# Resonant group delay of an all-pass ring

An all-pass ring is a closed waveguide coupled to one bus waveguide. Let $t$ be the amplitude transmission of the coupler, $a$ the amplitude factor of one round trip and $T_R$ the round-trip group delay. On resonance the ring delays a narrowband pulse by

$$
\tau_0=T_R\,\frac{a(1-t^2)}{(a-t)(1-at)} .
$$

The delay is positive for $t<a$ (overcoupled) and negative for $t>a$ (undercoupled). It changes sign through a pole at $t=a$ (critical coupling), where the transmitted amplitude vanishes.

## 1. Premises and conventions

- **Time dependence.** Fields vary as $e^{-i\omega s}$, where $s$ is time; the letter $t$ is kept for the coupler. Forward propagation then multiplies a field by $e^{+i\varphi}$ with $\varphi>0$.
- **Modes.** The ring and the bus each carry one mode in one direction. There is no backscattering. Amplitudes are normalised so that their squared magnitudes are powers.
- **Coupler.** It is lossless and acts at a point, with real $t$ and $\kappa$ independent of frequency, $0<t<1$, $\kappa>0$ and $t^2+\kappa^2=1$. The power coupling is $\kappa^2$.
- **Ring.** One round trip of length $L$ multiplies the amplitude by $a e^{i\varphi}$, with $0<a\le 1$ independent of frequency. For a power attenuation coefficient $\alpha$, $a=e^{-\alpha L/2}$.
- **Reference planes.** Input and output are taken directly at the coupler, so the delay of the bus waveguide is not included.
- **Linearity.** All coefficients are independent of power and time.

With effective index $n_{\rm eff}(\omega)$, the round-trip phase is $\varphi=n_{\rm eff}\,\omega L/c$. Its frequency derivative defines the round-trip group delay:

$$
T_R=\frac{d\varphi}{d\omega}=\frac{L}{c}\left(n_{\rm eff}+\omega\frac{dn_{\rm eff}}{d\omega}\right)=\frac{n_gL}{c}.
$$

The bracket is the group index $n_g$, taken positive. Resonance means $\varphi=2\pi N$ with integer $N$, so that $e^{i\varphi}=1$.

## 2. Transmission of the ring

Let the bus input have amplitude 1. Call the bus output $H$, the ring field arriving at the coupler $r$, and the ring field leaving it $q$. The coupler and the round trip give

$$
H=t+i\kappa r,\qquad q=i\kappa+t r,\qquad r=a e^{i\varphi}q .
$$

The coupler matrix with diagonal elements $t$ and off-diagonal elements $i\kappa$ is unitary because $t^2+\kappa^2=1$. This is the premise of a lossless coupler.

Write $u=e^{i\varphi}$. Inserting $q$ into the third equation gives $r=au(i\kappa+tr)$, hence

$$
r=\frac{i\kappa a u}{1-atu}.
$$

The denominator cannot vanish, since $at<1$. The output is therefore

$$
H=t-\frac{\kappa^2au}{1-atu}
=\frac{t-(t^2+\kappa^2)au}{1-atu}
=\frac{t-au}{1-atu}. \tag{1}
$$

On resonance, $u=1$ and

$$
H_0=\frac{t-a}{1-at}. \tag{2}
$$

This number is real. It is negative when the ring is overcoupled, zero at critical coupling and positive when the ring is undercoupled.

## 3. From transmission to group delay

The phase of the output is $\Phi=\arg H=\operatorname{Im}\ln H$ wherever $H\ne0$. With the time dependence chosen above, the group delay is

$$
\tau=\frac{d\Phi}{d\omega}
=T_R\operatorname{Im}\!\left(\frac{1}{H}\frac{dH}{d\varphi}\right). \tag{3}
$$

With the opposite convention, $e^{+i\omega s}$, the transmission becomes $H^*$ and the definition becomes $\tau=-d\Phi/d\omega$. The two sign changes cancel.

To differentiate (1), use $du/d\varphi=iu$ and the quotient rule:

$$
\frac{dH}{d\varphi}
=\frac{-iau(1-atu)+iatu(t-au)}{(1-atu)^2}.
$$

The terms quadratic in $u$ cancel in the numerator, leaving $-iau(1-t^2)$. Thus

$$
\frac{dH}{d\varphi}=-\frac{ia(1-t^2)u}{(1-atu)^2}. \tag{4}
$$

Division by (1) gives

$$
\frac{1}{H}\frac{dH}{d\varphi}
=\frac{ia(1-t^2)u}{(au-t)(1-atu)}. \tag{5}
$$

At $u=1$ this is purely imaginary. Equation (3) then yields the result:

$$
\boxed{\;\tau_0=T_R\,\frac{a(1-t^2)}{(a-t)(1-at)},\qquad a\ne t\;} \tag{6}
$$

The factors $a$, $1-t^2$ and $1-at$ are positive. The sign of $\tau_0$ is the sign of $a-t$.

## 4. What the delay does to a pulse

Let the input be an envelope $E_{\rm in}(s)$ on a carrier at a resonance frequency $\omega_0$, with

$$
E_{\rm in}(s)=\int A(\Omega)e^{-i\Omega s}\,d\Omega .
$$

Assume a spectrum $A(\Omega)$ so narrow that terms of second and higher order in $\Omega$ may be dropped from $H(\omega_0+\Omega)$. From (2) and (4),

$$
H(\omega_0+\Omega)=H_0-i\Omega D,\qquad
D=T_R\frac{a(1-t^2)}{(1-at)^2}>0 .
$$

Multiplying the spectrum by $-i\Omega$ differentiates the envelope, so

$$
E_{\rm out}(s)=H_0E_{\rm in}(s)+D\frac{dE_{\rm in}}{ds}. \tag{7}
$$

For $H_0\ne0$, compare this with a scaled and shifted copy of the input. To first order in the shift,

$$
H_0E_{\rm in}(s-\tau_0)=H_0E_{\rm in}(s)-H_0\tau_0\frac{dE_{\rm in}}{ds}.
$$

The two expressions agree when $\tau_0=-D/H_0$, which is equation (6). The derivative term has the same sign in both coupling regimes. The sign of the delay comes from the change of sign of $H_0$.

At critical coupling, $H_0=0$ and (7) becomes

$$
E_{\rm out}(s)=\frac{aT_R}{1-a^2}\,\frac{dE_{\rm in}}{ds}.
$$

The output is proportional to the derivative of the input envelope, not to a shifted copy. The pole in (6) therefore does not describe an infinitely delayed pulse. The product of delay and transmitted power fraction,

$$
\tau_0H_0^2=T_R\frac{a(1-t^2)(a-t)}{(1-at)^3},
$$

passes continuously through zero at $a=t$.

## 5. Negative delay and causality

Since $at<1$, the geometric series for $1/(1-atu)$ converges, and (1) can be written as

$$
H=\sum_{m=0}^{\infty}w_mu^m,\qquad
w_0=t,\qquad w_m=-\kappa^2t^{m-1}a^m\quad(m\ge1).
$$

The term with index $m$ is light that has made $m$ round trips. Suppose $\varphi$ is linear in frequency over the pulse spectrum, so that $u=e^{iT_R\Omega}$. Each factor $u^m$ then delays the envelope by $mT_R$:

$$
E_{\rm out}(s)=\sum_{m=0}^{\infty}w_m\,E_{\rm in}(s-mT_R). \tag{8}
$$

Every copy has a delay of zero or more, so the output at time $s$ depends on the input at time $s$ and earlier.

The group delay is the mean of these delays with signed weights. The two sums needed are

$$
\sum_m w_m=\frac{t-a}{1-at},\qquad
\sum_m m\,w_m=-\frac{a\kappa^2}{(1-at)^2}.
$$

The first is (1) at $u=1$. The second follows from $\sum_{m\ge1}m x^{m-1}=1/(1-x)^2$ with $x=at$. Their ratio is

$$
T_R\frac{\sum_m m\,w_m}{\sum_m w_m}
=T_R\frac{a\kappa^2}{(a-t)(1-at)}=\tau_0 .
$$

The direct wave has positive weight, while the waves from the ring have negative weight. In the overcoupled ring the ring waves outweigh the direct wave. Both sums are then negative and the mean is positive. In the undercoupled ring the direct wave outweighs them, so the first sum is positive while the second remains negative.

For a positive, single-peaked envelope with the narrow spectrum assumed in section 4, equation (7) gives the sum of the ring waves as $-(t-H_0)E_{\rm in}+D\,dE_{\rm in}/ds$. At equal input height, this subtraction removes more from the trailing part, where the envelope falls, than from the leading part, where it rises. The peak of what remains moves forward in time. An advanced peak is thus compatible with copies none of which is advanced.

## 6. Limits and dependence on loss

**No loss.** Setting $a=1$ in (6) gives

$$
\tau_0=T_R\frac{1-t^2}{(1-t)^2}=T_R\frac{1+t}{1-t}. \tag{9}
$$

Because $t<1$, a lossless ring is overcoupled and its resonant delay is positive.

**Dependence on loss.** Divide the numerator and denominator of (6) by $a$:

$$
\tau_0=T_R\frac{1-t^2}{1+t^2-t\,(a+1/a)}. \tag{10}
$$

For $0<a<1$, the sum $a+1/a$ grows as $a$ falls. Starting from $a=1$ at fixed $t$, increasing loss therefore has these consequences:

1. For $t<a<1$, the denominator is positive and shrinks. The delay rises above its lossless value and diverges to $+\infty$ as $a$ approaches $t$ from above.
2. Just below $a=t$, the denominator is negative and small. The delay starts from $-\infty$.
3. As $a$ falls further, the magnitude of the denominator grows. The delay approaches zero from below as $a\to0$.

The derivative of $a+1/a$ vanishes at $a=1$. The lossless delay consequently has no correction of first order in $1-a$.

## 7. Delay away from resonance

A partial-fraction form of (5) gives the whole spectrum:

$$
\frac{a(1-t^2)u}{(au-t)(1-atu)}=\frac{au}{au-t}+\frac{atu}{1-atu}. \tag{11}
$$

Bringing the right side to a common denominator gives the numerator $au(1-atu)+atu(au-t)=au(1-t^2)$, as required. Taking real parts,

$$
\frac{\tau(\varphi)}{T_R}
=\frac{a^2-at\cos\varphi}{a^2+t^2-2at\cos\varphi}
+\frac{at\cos\varphi-a^2t^2}{1+a^2t^2-2at\cos\varphi}. \tag{12}
$$

The average of (12) over one period of $\varphi$ follows from power series in $u$, because every nonzero power of $u$ averages to zero.

- The second term in (11) is $\sum_{m\ge1}(atu)^m$, with average 0.
- For $a>t$, the first term is $\sum_{m\ge0}(t/au)^m$, with average 1.
- For $a<t$, the first term is $-\sum_{m\ge1}(au/t)^m$, with average 0.

Hence

$$
\frac{1}{2\pi}\int_{-\pi}^{\pi}\frac{\tau(\varphi)}{T_R}\,d\varphi=
\begin{cases}1,&a>t\\[2pt]0,&a<t.\end{cases}
$$

In the undercoupled ring, the negative delay around resonance is balanced by positive delay elsewhere in the period. Halfway between resonances, at $\varphi=\pi$, equation (12) reduces to $a(1-t^2)/[(a+t)(1+at)]$, which is positive in both regimes.

## 8. Numerical illustration: a silicon delay ring

Take a silicon waveguide ring of radius 10 µm with 10 percent power coupling. The group index is an assumed 4.2. Two assumed attenuation coefficients, 0.7 cm⁻¹ and 28 cm⁻¹, place the same ring in the two coupling regimes. The delays below are results of this model.

**Round trip.** The circumference is $L=2\pi\rho$ for radius $\rho$, or 62.8 µm. The round-trip group delay $n_gL/c$ is 0.880 ps.

**Coupler.** From $t=\sqrt{1-\kappa^2}$, the amplitude transmission is 0.9487.

**Critical loss.** Setting $a=t$ gives $e^{-\alpha_cL}=1-\kappa^2$, hence $\alpha_c=-\ln(1-\kappa^2)/L$. The value is 16.8 cm⁻¹, which lies between the two assumed attenuation coefficients.

**Delay.** Equations (2) and (6) give:

| Quantity | Lower loss | Higher loss |
|---|---:|---:|
| Attenuation coefficient (cm⁻¹) | 0.7 | 28 |
| Round-trip amplitude factor $a$ | 0.9978 | 0.9158 |
| Regime | overcoupled | undercoupled |
| Transmitted power fraction $H_0^2$ | 0.846 | 0.0628 |
| Resonant delay $\tau_0$ (ps) | 33.48 | −18.68 |

Without loss, equation (9) gives 33.43 ps. The lower-loss ring has a slightly longer delay, in agreement with (10).

The lower-loss ring has a positive delay peak at resonance, whereas the higher-loss ring has a negative dip. The plot shows both group delays from (12) against the round-trip phase measured from resonance, for attenuation coefficients of 0.7 cm⁻¹ and 28 cm⁻¹, with the radius fixed at 10 µm, the power coupling at 10 percent and the group index at 4.2. Away from resonance the delay of the lower-loss ring falls but stays positive, while that of the higher-loss ring rises through zero and becomes positive.

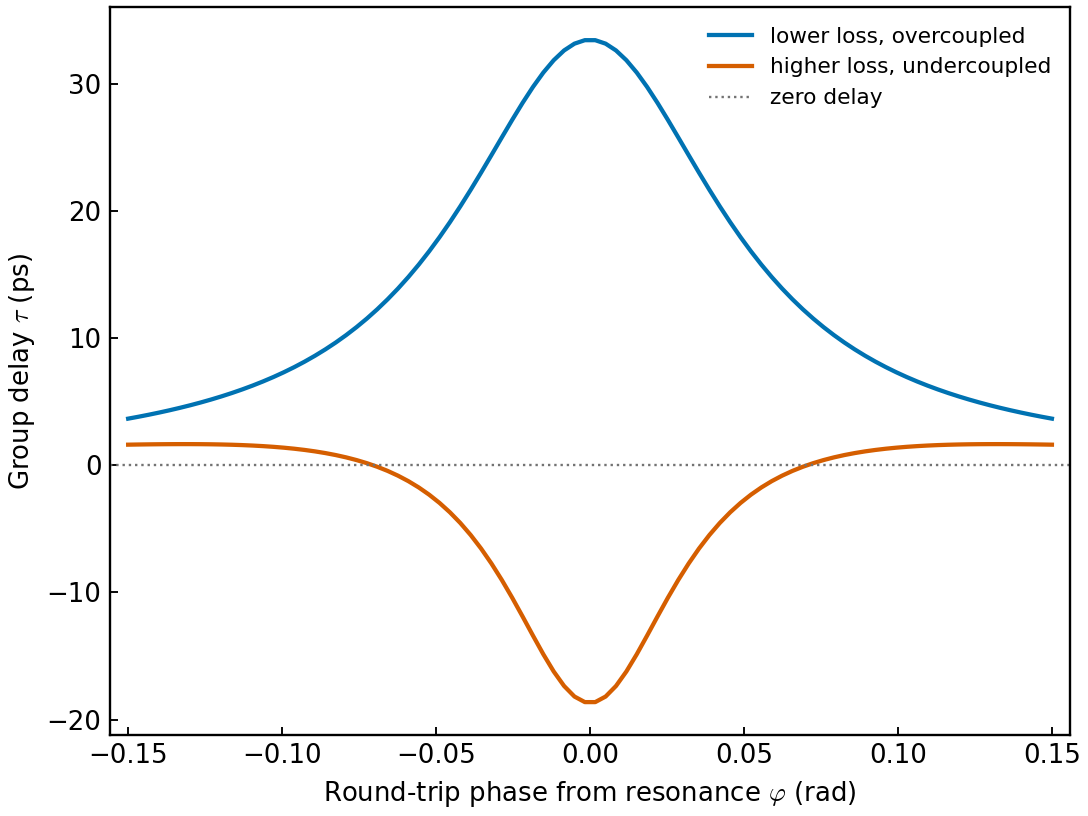

**Check with a pulse.** Send in a Gaussian envelope $\exp(-s^2/2\sigma^2)$ with $\sigma$ equal to 1000 round-trip delays, or 0.880 ns. Summing the delayed copies in (8) and locating the output peak gives a shift of 33.47 ps at the lower loss and −18.66 ps at the higher loss. Both agree with $\tau_0$ to within one percent. The same ring thus delays the pulse peak when overcoupled and advances it when undercoupled.